\section*{Size limits for an Ag-rich nucleus: the quadratic depletion energy}

A small closed particle can stay single-phase at a composition where a bulk alloy would separate, because the limited supply of Ag may not repay the interface energy of a nucleus. A simple estimate of the minimum particle radius cuts off the bulk free energy at second order in the nucleus fraction. This page removes that cut-off and derives the first correction.

\subsection*{Premises and notation}

A Cu-rich particle of radius $R$ and fixed volume $V$ holds one spherical nucleus of radius $r$ and volume $v$, entirely inside it. The volume fraction of the nucleus is $\varphi=v/V=(r/R)^3$. The matrix is uniform, and $c$ is its atomic fraction of Ag, with $c=c_0$ before separation. The nucleus is pure Ag. Both elements have the same atomic volume $\Omega$, so atomic and volume fractions agree. The interface energy $\gamma$ is constant, the energy of the outer surface does not change, and there is no elastic strain.

Let $f(c)$ be the matrix free energy per volume and $f_{\rm n}$ that of the nucleus. Conservation of Ag gives
\begin{equation}
c_{\rm m}=\frac{c_0-\varphi}{1-\varphi}=c_0-\Delta c\,\frac{\varphi}{1-\varphi},\qquad \Delta c=1-c_0 ,
\end{equation}
for the matrix after separation. The free energy change is
\begin{equation}
\frac{\Delta G}{V}=h(\varphi)+\frac{3\gamma}{R}\,\varphi^{2/3},\qquad
h(\varphi)=(1-\varphi)f(c_{\rm m})+\varphi f_{\rm n}-f(c_0).
\end{equation}

\subsection*{Where the assumption enters}

Expanding $h$ about $\varphi=0$ gives
\begin{equation}
h=-g\varphi+\frac{K}{2}\varphi^2+\frac{L}{6}\varphi^3+\dots
\end{equation}
with, all derivatives being taken at $c_0$,
\begin{equation}
g=f+f'\Delta c-f_{\rm n},\qquad K=f''\Delta c^2,\qquad L=3\Delta c^2f''-f'''\Delta c^3 .
\end{equation}
The quadratic result sets $L$ and all higher coefficients to zero. This one step hides two simplifications. The term with $f''$ in $L$ comes from the matrix volume being $V-v$ instead of $V$. The term with $f'''$ comes from the change of $f''$ as the matrix is depleted.

We take $g$, $K>0$ and scale the fraction as $\varphi=(g/K)z$. The size of the cubic term is then set by one number,
\begin{equation}
\varepsilon=\frac{Lg}{K^2}.
\end{equation}

\subsection*{Two thresholds, with the cubic term kept}

\textbf{Stability.} Separation lowers the free energy if $\Delta G<0$ for some $z>0$. Dividing $\Delta G/V$ by $\varphi^{2/3}$ turns this into
\begin{equation}
\frac{3\gamma}{R}<g\left(\frac gK\right)^{1/3}\max_z a(z),\qquad
a=z^{1/3}-\frac{z^{4/3}}2-\frac{\varepsilon z^{7/3}}6 .
\end{equation}

\textbf{Existence.} A two-phase minimum, stable or metastable, requires $\Delta G$ to fall with $\varphi$ somewhere. Multiplying its slope by $\varphi^{1/3}$ gives
\begin{equation}
\frac{2\gamma}{R}<g\left(\frac gK\right)^{1/3}\max_z b(z),\qquad
b=z^{1/3}-z^{4/3}-\frac{\varepsilon z^{7/3}}2 .
\end{equation}

For $\varepsilon=0$ the maxima lie at $z=1/2$ and $z=1/4$, with values $\tfrac34\,2^{-1/3}$ and $\tfrac34\,4^{-1/3}$. With $r^*=2\gamma/g$, the threshold radii for stability and existence are
\begin{equation}
R_{\rm s,0}^3=16\,\frac Kg\,r^{*3},\qquad R_{\rm e,0}^3=\frac{256}{27}\,\frac Kg\,r^{*3}.
\end{equation}
At $R_{\rm s,0}$ the stable nucleus has $\varphi=(g/K)/2$, half the quadratic lever-rule fraction $g/K$, and radius $r=2r^*$.

For small $\varepsilon$, the first-order change of a maximum is the added term evaluated at the old maximum. The relative changes of $\max a$ and $\max b$ are therefore $-\varepsilon/18$ and $-\varepsilon/24$, so that
\begin{equation}
R_{\rm s}\simeq R_{\rm s,0}\left(1+\frac{\varepsilon}{18}\right),\qquad
R_{\rm e}\simeq R_{\rm e,0}\left(1+\frac{\varepsilon}{24}\right).
\end{equation}

The fraction at which the nucleus becomes stable follows from $a'(z)=0$, which reads $1-2z-\tfrac76\varepsilon z^2=0$. To first order,
\begin{equation}
\varphi_{\rm s}\simeq\frac{1}{2}\,\frac{g}{K}\left(1-\frac{7\varepsilon}{24}\right),\qquad
r_{\rm s}=R_{\rm s}\varphi_{\rm s}^{1/3}\simeq 2r^*\left(1-\frac{\varepsilon}{24}\right).
\end{equation}
The lever-rule fraction moves too. It minimises $h$ alone, so $1-z-\tfrac12\varepsilon z^2=0$ and $\varphi_{\rm L}\simeq(g/K)(1-\varepsilon/2)$. The ratio of the two is
\begin{equation}
\frac{\varphi_{\rm s}}{\varphi_{\rm L}}\simeq\frac12\left(1+\frac{5\varepsilon}{24}\right).
\end{equation}
For small $\varepsilon>0$ the nucleus at $R_{\rm s}$ thus has more than half of the corrected lever-rule fraction.

\subsection*{The coefficient for a Cu-Ag matrix}

We model the matrix with ideal mixing entropy and an energy linear in $c$. With pure Cu and the Ag nucleus as zeros of energy,
\begin{equation}
f(c)=\frac{k_{\rm B}T}{\Omega}\left[c\ln\frac{c}{c_{\rm e}}+(1-c)\ln(1-c)\right],\qquad f_{\rm n}=0 ,
\end{equation}
where $c_{\rm e}$ is the matrix composition in equilibrium with Ag across a flat interface. Writing $s=\ln(c_0/c_{\rm e})$, the coefficients are
\begin{equation}
g=\frac{k_{\rm B}T}{\Omega}\,s,\qquad
K=\frac{k_{\rm B}T}{\Omega}\,\frac{1-c_0}{c_0},\qquad
L=\frac{k_{\rm B}T}{\Omega}\,\frac{1-c_0^2}{c_0^2},
\end{equation}
and hence
\begin{equation}
\varepsilon=s\,\frac{1+c_0}{1-c_0}.
\end{equation}

For $s>0$ the correction is positive: the quadratic form puts both threshold radii too low at first order. A small nucleus fraction does not remove the error. If $c_0\to0$ at fixed $c_0/c_{\rm e}$, then $g/K\to0$, but $\varepsilon\to s$. The expansion needs a small $s$.

\subsection*{How large it is}

Take $T=700$ K and $c_0=0.03$. The model parameters are assumed: $c_{\rm e}=0.02$, $\Omega=0.015$ nm$^3$ and $\gamma=0.3$ J/m$^2$. They give $s=0.405$, $r^*=2.30$ nm and $\varepsilon=0.431$.

The last column below uses the complete $h(\varphi)$ of the model, with both maxima found numerically. The matrix composition follows from conservation of Ag in every column.

\begin{center}
\begin{tabular}{lccc}
\hline
 & quadratic & first correction & complete $h$ \\
\hline
$R_{\rm e}$ (nm) & 20.92 & 21.30 & 21.29 \\
$R_{\rm s}$ (nm) & 24.91 & 25.51 & 25.50 \\
$r_{\rm s}$ (nm) & 4.59 & 4.51 & 4.52 \\
$\varphi_{\rm s}$ (\%) & 0.627 & 0.548 & 0.556 \\
$\varphi_{\rm s}/\varphi_{\rm L}$ & 1/2 & 0.545 & 0.544 \\
$c_{\rm m}$ at $R_{\rm s}$ (\%) & 2.39 & 2.47 & 2.46 \\
\hline
\end{tabular}
\end{center}

The first correction raises the stability radius by 2.4\% and the corresponding particle volume by 7.2\%. It lowers the nucleus fraction at that threshold by 13\%. For the stability radius, the first-order shift agrees with the shift from the complete $h$ to within one twentieth of its value.

The last row shows the split phase boundary. At $R=R_{\rm s}$ the uniform particle has composition $c_0$, while the matrix of the separated particle has the lower composition $c_{\rm m}$, still above $c_{\rm e}$. The quadratic form makes this split too wide, because it overestimates $\varphi_{\rm s}$.

Replacing $V$ by $V-v$ while keeping $f''$ constant would recover the part $3\Delta c^2f''/L$ of the first correction, here 8.7\%. The rest comes from the composition dependence of $f''$. To correct a quadratic estimate for another particle under the same premises, compute $s$ and $\varepsilon$ from its $c_0$ and $c_{\rm e}$, then multiply $R_{\rm s,0}$ by $1+\varepsilon/18$.

The plot below shows how far the two threshold radii lie above their quadratic values as $c_0$ varies, with $c_{\rm e}=0.02$ held fixed. Both shifts grow with $c_0$, and the first correction follows the complete $h$ closely at small supersaturation. Towards the right-hand end it slightly overestimates both shifts.

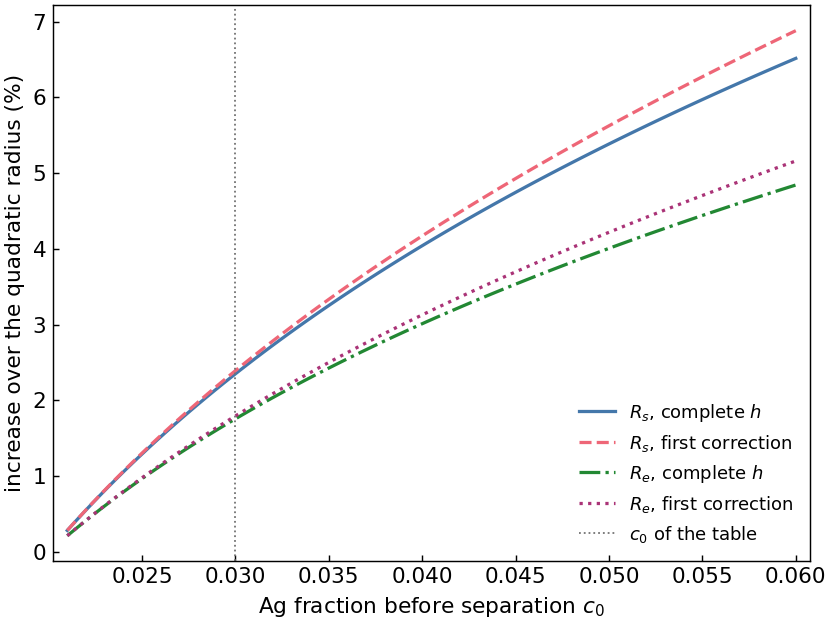

